Ramp-rate triggering of a grounded-gate NMOS: what moves the critical slope?

QUESTION

An NMOS transistor has its gate and source at ground. Close body taps give a resistance of 50 Ω from the body to ground. The drain voltage rises linearly from zero to 5 V and then stays there. Above a critical slope s_c, the displacement current through the drain junction lifts the body far enough to turn on the body-source junction.

One quantity is now changed at a time, starting each time from the same reference device:

1. The body resistance R is doubled.
2. The drain-body capacitance C_d is doubled.
3. The capacitance C_o from the body to grounded nodes is doubled.
4. The ramp height V0 is halved.
5. The turn-on voltage V_on is lowered.
6. The ramp height is lowered to 1.5 V.

Does s_c rise or fall, and by how much? Decide on a sign for each case before reading on.

MODEL AND CONVENTIONS

The body is a single node with voltage v, measured from ground. A positive v forward-biases the junction between the p-type body and the n-type source. C_d connects the body to the drain. C_o collects the capacitances from the body to the source, the gate and any other grounded node. The total is C_t = C_d + C_o.

The premises are:

• R, C_d and C_o are constant.
• Until v reaches V_on, the junctions carry displacement current and no conduction current. In particular, there is no avalanche current.
• The body starts at v = 0.
• "Triggering" means that v reaches V_on.

The reference device is a model with assumed values C_d = 0.4 pF, C_o = 0.6 pF and V_on = 0.7 V. All numbers below belong to this model.

FROM THE RAMP TO THE TRIGGER CONDITION

During the ramp the drain voltage is s·t, with s > 0. The current entering the body through C_d equals the current leaving through C_o and R:

C_d (s − dv/dt) = C_o dv/dt + v/R

Collecting the derivatives gives

C_t dv/dt + v/R = s C_d

With v(0) = 0 the solution is

v(t) = s R C_d [1 − exp(−t/(R C_t))]

This voltage grows throughout the ramp, which ends at t = V0/s. Afterwards the drain voltage is constant, the source term vanishes and v decays. The peak therefore lies at the end of the ramp, and the trigger condition is

s R C_d [1 − exp(−V0/(s R C_t))] ≥ V_on          (A)

Condition (A) sets two limits on triggering.

Floor. The bracket is smaller than 1, so triggering requires s > V_on/(R C_d). For the reference device this floor is 35 V/ns.

Ceiling. Define x = V0/(s R C_t), the ramp duration divided by the body time constant. The peak voltage becomes

v_peak = (V0 C_d/C_t) · F(x),   F(x) = [1 − exp(−x)]/x

F(x) is the integral of exp(−x u) over u from 0 to 1. It decreases steadily from 1 at x → 0 to 0 at x → ∞. A steeper ramp means a smaller x, so v_peak increases with s and approaches the capacitive-divider voltage V0 C_d/C_t without reaching it at finite s. Hence:

• If V0 C_d/C_t > V_on, there is one critical slope s_c, and every steeper ramp triggers.
• If V0 C_d/C_t ≤ V_on, no finite slope triggers.

PREDICTIONS BY REASONING

Case 1, R doubled. In (A), s and R appear together as the product sR. Doubling R is compensated by halving s. Prediction: s_c falls to one half.

Case 2, C_d doubled. Try half the old critical slope. The prefactor s R C_d is then unchanged. The product s C_t, however, becomes s_old (C_d + C_o/2), with the old capacitances, which is smaller than before. The exponent grows in magnitude and so does the bracket. Half the old slope is therefore more than enough. Prediction: s_c falls to less than one half.

Case 3, C_o doubled. The prefactor does not contain C_o, but the body time constant R C_t becomes longer. The body gets less close to its final voltage before the ramp ends. Prediction: s_c rises.

A lower bound on the rise follows from the bracket. At the old critical slope, the bracket drops from 0.930 to 0.810. The slope must make up this loss, and raising it shortens the ramp and shrinks the bracket further. So s_c rises by a factor larger than 1.15.

Case 4, V0 halved. At the same slope the ramp ends after half the time, so the body again stops short of its old peak. Prediction: s_c rises. The bracket at the old critical slope drops from 0.930 to 0.735, so the factor is larger than 1.26.

Case 5, V_on lowered from 0.7 V to an assumed 0.6 V. Try a slope reduced in the same ratio as V_on. The prefactor falls by exactly the required ratio, while the longer ramp enlarges the bracket. This slope is more than enough. Prediction: s_c falls to less than 0.857 of its old value.

Case 6, V0 lowered to 1.5 V. The ceiling V0 C_d/C_t is now 0.600 V, below the turn-on voltage of 0.7 V. Prediction: triggering disappears, and s_c no longer exists.

CALCULATION

At the critical slope, (A) is an equality. With

a = V0 C_d/(V_on C_t)

it reads

x = a [1 − exp(−x)]

For a > 1 this has one positive solution. To isolate it, set w = x − a. Then w = −a exp(−x), and multiplication by exp(w) gives

w exp(w) = −a exp(−a)

The Lambert function W₀ is the solution of w exp(w) = z with w ≥ −1. The positive solution belongs to this branch because

w = −a exp(−x) = −x/[exp(x) − 1] > −1

The result is

x_c = a + W₀(−a exp(−a)),   s_c = V0/(x_c R C_t)          (B)

For the reference device, a = 2.86 and x_c = 2.66. The body time constant is 50 ps, and therefore

s_c = 37.6 V/ns

The corresponding ramp duration is t_c = V0/s_c = 133 ps. At this ramp height, shorter ramps trigger and longer ones do not.

Applying (B) to the changed devices gives the following table. The last column is s_c divided by its reference value.

Case | Changed quantity | a | x_c | s_c in V/ns | Ratio
Reference | none | 2.86 | 2.66 | 37.6 | 1
1 | R = 100 Ω | 2.86 | 2.66 | 18.8 | 0.500
2 | C_d = 0.800 pF | 4.08 | 4.01 | 17.8 | 0.474
3 | C_o = 1.20 pF | 1.79 | 1.30 | 48.1 | 1.28
4 | V0 = 2.50 V | 1.43 | 0.761 | 65.7 | 1.74
5 | V_on = 0.6 V | 3.33 | 3.20 | 31.3 | 0.831
6 | V0 = 1.5 V | 0.857 | none | none | none

Every predicted sign is confirmed, and cases 2 to 5 respect their predicted bounds. Case 4 exceeds its lower bound by a clear margin: the required factor is 1.74, against a bound of 1.26. Each increase in slope shortens the ramp again, so part of the gain is lost and still more slope is needed.

SMALL CHANGES: A QUICK RULE

For small changes, a list of percentage responses replaces a new solution of (B). Write the critical condition as ln F(x) = −ln a and differentiate:

d ln F/d ln x = x/[exp(x) − 1] − 1 = b − 1,   b = x/[exp(x) − 1]

Hence d ln x_c/d ln a = g, with g = 1/(1 − b). Since 0 < b < 1, g is larger than 1. With f = C_d/C_t, differentiating s_c = V0/(x_c R C_t) gives the percentage change of s_c per one percent increase of each quantity:

• R: −1
• C_d, at fixed C_o: −[f + g(1 − f)] = −1.15
• C_o, at fixed C_d: (g − 1)(1 − f) = 0.150
• V0: 1 − g = −0.251
• V_on: g = 1.25

Two scaling checks catch sign errors. Raising V0 and V_on by the same percentage must raise s_c by that percentage, and indeed (1 − g) + g = 1. Raising both capacitances by the same percentage must act like raising R, and the two capacitance entries indeed add to −1.

The rule is local. If the V0 response kept its reference value all the way down to half the ramp height, s_c would rise by a factor 2^(g − 1) = 1.19. Equation (B) gives 1.74. The reason is that lowering V0 lowers a. As a approaches 1 from above, x_c approaches 0, b approaches 1 and g grows without bound. Near the ceiling, a small loss of ramp height demands a large gain in slope.

WHEN MORE BODY RESISTANCE DOES NOT HELP

Case 1 may suggest that a larger R can restore triggering in case 6. It cannot within this model. The ceiling V0 C_d/C_t does not contain R, so moving the taps away changes the slope scale and leaves the ceiling in place.

With the reference capacitances and V_on = 0.7 V, triggering at some finite slope requires

V0 > V_on C_t/C_d = 1.75 V

Case 4 lies above this limit and case 6 below it.

Can a larger body resistance restore triggering when the ramp is too low? The plot shows the peak body voltage against the ramp slope for three ramp heights at R = 50 Ω, and for the lowest one also with R doubled, all with the reference capacitances. The curves for 5 V and 2.5 V cross V_on at their critical slopes, whereas both curves for 1.5 V level off towards the same ceiling below V_on: doubling R only shifts the rise to smaller slopes.

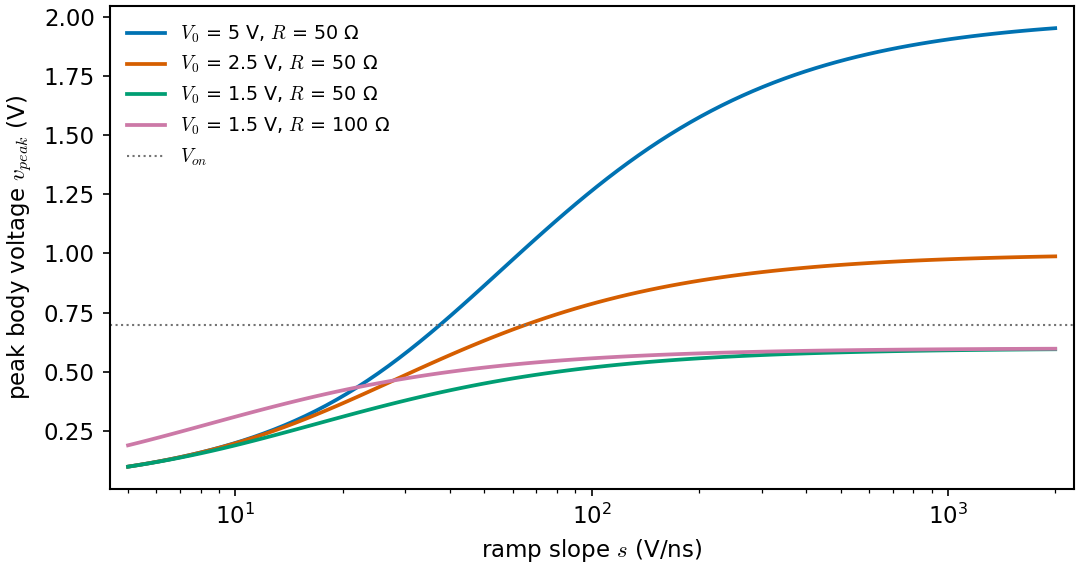

Now combine case 6 with the lower turn-on voltage of case 5. The ceiling is 0.600 V and V_on is 0.6 V: they are equal. The peak approaches V_on as the slope increases but stays below it at every finite slope, so this device does not trigger either.

ANSWER IN BRIEF

Doubling R halves s_c. Doubling C_d lowers s_c by more than half. Lowering V_on reduces s_c more than proportionally. Doubling C_o or halving V0 raises s_c. Once V0 C_d/C_t is no larger than V_on, no finite slope triggers the device, whatever the value of R.